# Limits and scaling of the threshold shift from boron penetration

## Model and conventions

A boron-doped gate lies on an oxide of thickness $d$ over silicon. The coordinate $x$ runs from the gate ($x=0$) to the silicon ($x=d$). The premises are:

- Boron moves in the oxide by diffusion alone, with constant diffusivity $D$. The oxide is free of boron at $t=0$, and its thickness stays fixed.
- The gate holds the concentration just inside the oxide at $C_0$.
- Boron leaves the oxide at the rate $kC(d,t)$ per unit area and does not return. The perfect sink is the limit $k\to\infty$, where $C(d,t)=0$.
- Every penetrated atom becomes an ionized acceptor in a sheet at the silicon side of the interface. Boron still in the oxide is neutral, unless stated otherwise.
- The gate work function and the surface potential at threshold do not change.

Let $Q(t)$ be the penetrated dose per unit area, $q$ the elementary charge and $\varepsilon$ the oxide permittivity. The sheet charge $-qQ$ must be balanced through the oxide capacitance $\varepsilon/d$ per unit area, so the threshold voltage rises by

$$V=\frac{qQd}{\varepsilon}.$$

## Dimensional analysis

The shift depends on $qC_0/\varepsilon$, $D$, $t$, $d$ and $k$. With $V$ these are six quantities built from volt, length and time, which leaves three dimensionless groups:

$$\frac{\varepsilon V}{qC_0d^2},\qquad \tau=\frac{Dt}{d^2},\qquad b=\frac{kd}{D}=\frac{d}{\ell},\qquad \ell=\frac{D}{k}.$$

For a perfect sink, $b$ drops out and

$$V=\frac{qC_0d^2}{\varepsilon}\,f(\tau).$$

Thickness cancels from this form if and only if $f$ is proportional to $\tau$. The natural scale is therefore the leakage voltage

$$V_\infty=\frac{qDC_0t}{\varepsilon},\qquad \frac{V}{V_\infty}=\frac{f(\tau)}{\tau}.$$

## A moment identity

Multiply the diffusion equation by $x$ and integrate over the oxide:

$$\frac{d}{dt}\int_0^d xC\,dx=D\left[xC'-C\right]_0^d=-dJ-DC(d,t)+DC_0.$$

Here $J=-DC'(d,t)=kC(d,t)$ is the flux into the silicon, so $DC(d,t)=\ell J$. Integration over time gives, at every $t$,

$$(d+\ell)\,Q=DC_0t-\int_0^d xC(x,t)\,dx.$$

For the perfect sink, $\ell=0$, and the shift is

$$V=\frac{q}{\varepsilon}\left(DC_0t-\int_0^d xC\,dx\right).$$

The dose carries a factor $1/d$ from the concentration gradient, and the inverse capacitance carries a factor $d$. Their product removes $d$ from the leakage term. What remains is the first moment of the boron stored in the oxide.

By the maximum principle, $C$ lies between zero and the steady profile $C_0(1-x/d)$, whose first moment is $C_0d^2/6$. Hence

$$1-\frac{d^2}{6Dt}\le\frac{V}{V_\infty}\le 1 .$$

**Charged boron in the oxide.** Suppose a constant fraction $\theta$ of the oxide boron carries the charge $-q$, while its motion remains pure diffusion. A charge at $x$ acts with the weight $x/\varepsilon$, so it adds $(q\theta/\varepsilon)\int_0^d xC\,dx$ to the shift. The lag term is then multiplied by $1-\theta$. For $\theta=1$ and a perfect sink, $V=V_\infty$ at every time and thickness.

## Long times, large diffusivity, thin oxide

These three limits are all $\tau\to\infty$. The sine expansion of the concentration for a perfect sink is

$$C=C_0\left[1-\frac{x}{d}-\sum_{n=1}^{\infty}\frac{2}{n\pi}\sin\frac{n\pi x}{d}\,e^{-n^2\pi^2\tau}\right].$$

Its first moment gives

$$f(\tau)=\tau-\frac16+\frac{2}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}e^{-n^2\pi^2\tau}.$$

The terms of the sum alternate and decrease in size, so the sum lies between zero and its first term. Without it,

$$V=\frac{qDC_0}{\varepsilon}\left(t-\frac{d^2}{6D}\right).$$

The slope in time is free of $d$. Thickness enters through the lag $d^2/(6D)$, which lowers the shift by $qC_0d^2/(6\varepsilon)$.

## Short times, small diffusivity, thick oxide

For $\tau\to0$ the image solution is the better form. Its flux at the sink gives

$$f'(\tau)=\frac{2}{\sqrt{\pi\tau}}\sum_{m=0}^{\infty}e^{-(2m+1)^2/(4\tau)}.$$

The $m=0$ term integrates to

$$f_1(\tau)=4\sqrt{\frac{\tau}{\pi}}\,e^{-1/(4\tau)}-2\,\mathrm{erfc}\frac{1}{2\sqrt\tau}.$$

Its expansion for small $\tau$ is

$$f_1=\frac{8\tau^{3/2}}{\sqrt\pi}\,e^{-1/(4\tau)}\left[1-6\tau+O(\tau^2)\right].$$

As a check, the derivative of the expression without the $O(\tau^2)$ term is the $m=0$ flux times $1-60\tau^2$. The other images are smaller by at least a factor of order $e^{-2/\tau}$. The leading shift is thus

$$V\simeq\frac{8q\,C_0\,(Dt)^{3/2}}{\sqrt\pi\,\varepsilon\,d}\,e^{-d^2/(4Dt)}.$$

## Local exponents

The thickness exponent at fixed $t$, $D$ and $C_0$ is

$$S=\frac{\partial\ln V}{\partial\ln d}=2-\frac{2\tau f'}{f}.$$

Since $D$ and $t$ enter $f$ as a product,

$$\frac{\partial\ln V}{\partial\ln D}=\frac{\partial\ln V}{\partial\ln t}=1-\frac S2 .$$

| Regime, perfect sink | Thickness exponent $S$ | Exponent in $D$ and in $t$ |
|---|---|---|
| $\tau\to0$ | $-1-1/(2\tau)+12\tau$ | $3/2+1/(4\tau)-6\tau$ |
| $\tau\to\infty$, without the transient | $-2/(6\tau-1)$ | $6\tau/(6\tau-1)$ |

The late line reaches zero at $\tau=1/6$, which defines the crossover thickness $d_c=\sqrt{6Dt}$. There the full series gives $V/V_\infty=$ 0.234. For a relative deviation from $V_\infty$ of at most $\delta$, the moment bound supplies the sufficient condition

$$d\le\sqrt{6\delta Dt}.$$

## Source concentration at a fixed shift

At fixed $\tau$ the shift is linear in $C_0$ throughout. If instead a permitted shift $V_b$ is prescribed, $C_0$ selects the regime in which that shift is reached. The condition is

$$f(\tau)=v,\qquad v=\frac{\varepsilon V_b}{qC_0d^2}.$$

**Weak source, $v\gg1/6$.** The late line gives

$$t_b=\frac{\varepsilon V_b}{qDC_0}+\frac{d^2}{6D}.$$

The first term is free of thickness, and the second is the leading correction.

**Strong source, $v\ll1/6$.** With $L=d^2/(4Dt_b)$, the early law becomes $v=e^{-L}/(\sqrt\pi L^{3/2})$, or

$$t_b=\frac{d^2}{4DL},\qquad L=\ln\frac1v-\frac32\ln L-\frac12\ln\pi .$$

The time now grows as $d^2$, apart from the logarithms. The two terms of the weak-source time are equal at $v=1/6$, so the crossover concentration is

$$C_c=\frac{6\varepsilon V_b}{qd^2}.$$

## Finite transfer into the silicon

For finite $k$ the steady profile is $C_0[1-x/(d+\ell)]$. Its first moment is

$$\int_0^d xC\,dx=\frac{C_0d^2(d+3\ell)}{6(d+\ell)}.$$

The moment identity then gives the late shift

$$V=\frac{qDC_0}{\varepsilon}\,\frac{d}{d+\ell}\left[t-\frac{d^2}{6D}\,\frac{d+3\ell}{d+\ell}\right].$$

The omitted transients decay as $e^{-\mu^2\tau}$ with $\mu\cot\mu=-b$. The smallest root lies between $\pi/2$ and $\pi$, so the slowest transient decays faster than $e^{-\pi^2\tau/4}$.

| Regime | Factor $d/(d+\ell)$ | Lag |
|---|---|---|
| Fast transfer, $d\gg\ell$ | $1-\ell/d$ | $(d^2/6D)(1+2\ell/d)$ |
| Slow transfer, $d\ll\ell$ | $(d/\ell)(1-d/\ell)$ | $(d^2/2D)(1-2d/3\ell)$ |

In the slow regime the leading shift after the lag is $qkC_0td/\varepsilon$, which is proportional to thickness. The crossover is at $d=\ell$, where the slope in time is half that of the perfect sink.

Thickness independence thus needs $\ell\ll d\ll\sqrt{6Dt}$. To first order in the two small quantities,

$$\frac{V}{V_\infty}=1-\frac{\ell}{d}-\frac{d^2}{6Dt}.$$

Setting the derivative with respect to $d$ to zero gives a maximum at

$$d_m=(3\ell Dt)^{1/3},\qquad 1-\frac{V(d_m)}{V_\infty}=\frac{3\ell}{2d_m}.$$

At this thickness the shift is stationary in $d$. A deviation no larger than $\delta$ is possible, at this order, if $3\ell/(2d_m)\le\delta$, which is equivalent to

$$\ell\le\frac{2\sqrt2}{3}\,\delta^{3/2}\sqrt{Dt}.$$

## Numbers for a long furnace anneal

The model gate oxide has $d=$ 8 nm and is annealed for 36000 s. The assumed parameters are $D=$ 10⁻¹⁶ cm²/s, $C_0=$ 10¹⁷ cm⁻³ and a relative permittivity of 3.9. All results below belong to this model.

For the perfect sink, $\tau=$ 5.62 and the lag is 1070 s. The leakage voltage is $V_\infty=$ 0.167 V, and the lag reduces the shift to 0.162 V. The crossover thickness $d_c$ is 46.5 nm. For a permitted deviation of 5 %, the sufficient condition is $d\le$ 10.4 nm, which the oxide meets.

The plot below shows the perfect-sink shift against oxide thickness, from the full series and from the late line, with $t=$ 36000 s, $D=$ 10⁻¹⁶ cm²/s and $C_0=$ 10¹⁷ cm⁻³ held fixed. In thin oxides both curves lie close to $V_\infty$, and they bend down together as the lag grows. Near $d_c$ they separate: the late line reaches zero there, while the full series still gives 0.234 of $V_\infty$.

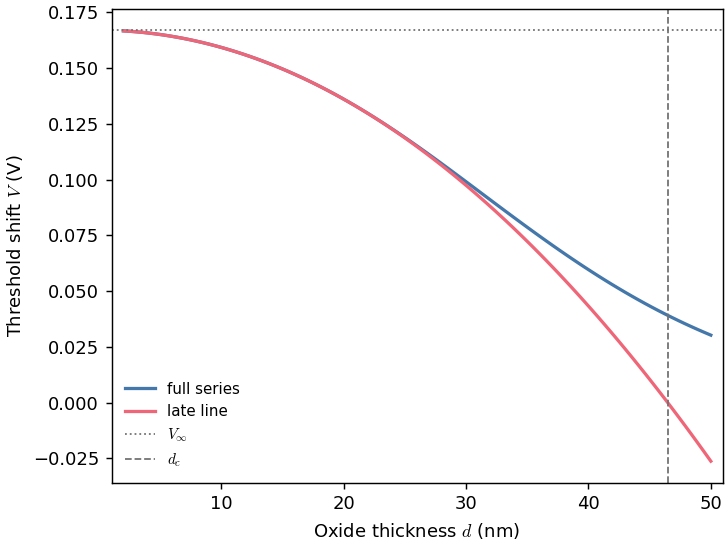

The full series gives the following values for the same anneal and source.

| $d$ (nm) | $\tau$ | $Q$ (cm⁻²) | $V$ (V) | $S$ |
|---|---|---|---|---|
| 4 | 22.5 | 8.93 × 10¹¹ | 0.166 | −0.0149 |
| 8 | 5.62 | 4.37 × 10¹¹ | 0.162 | −0.0611 |
| 16 | 1.41 | 1.98 × 10¹¹ | 0.147 | −0.269 |
| 32 | 0.352 | 6.12 × 10¹⁰ | 0.0908 | −1.45 |
| 64 | 0.0879 | 3.05 × 10⁹ | 0.00907 | −6.16 |

Between 4 nm and 16 nm the dose falls by a factor of 4.50, while the shift falls by a factor of 1.13.

**Finite transfer.** An assumed $k=$ 10⁻⁸ cm/s gives $\ell=$ 0.100 nm. The late shift at 8 nm becomes 0.160 V. The first-order maximum lies at $d_m=$ 4.76 nm, with a deficit of 3.15 % below $V_\infty$. The largest $\ell$ compatible with the 5 % tolerance is 0.200 nm at the same order, so the model has a thickness window that satisfies it.

**Source strength.** For a permitted shift of 0.1 V with a perfect sink, the crossover concentration is $C_c=$ 2.02 × 10¹⁸ cm⁻³. The source assumed above lies below it and reaches the permitted shift after 2.26 × 10⁴ s. A second source, with an assumed $C_0=$ 10²⁰ cm⁻³, lies above it and reaches the same shift after 518 s. The local thickness exponent at that moment is $S=$ −6.67. The same oxide and diffusivity therefore give a nearly thickness-free shift with the weak source and a steeply thickness-dependent one with the strong source.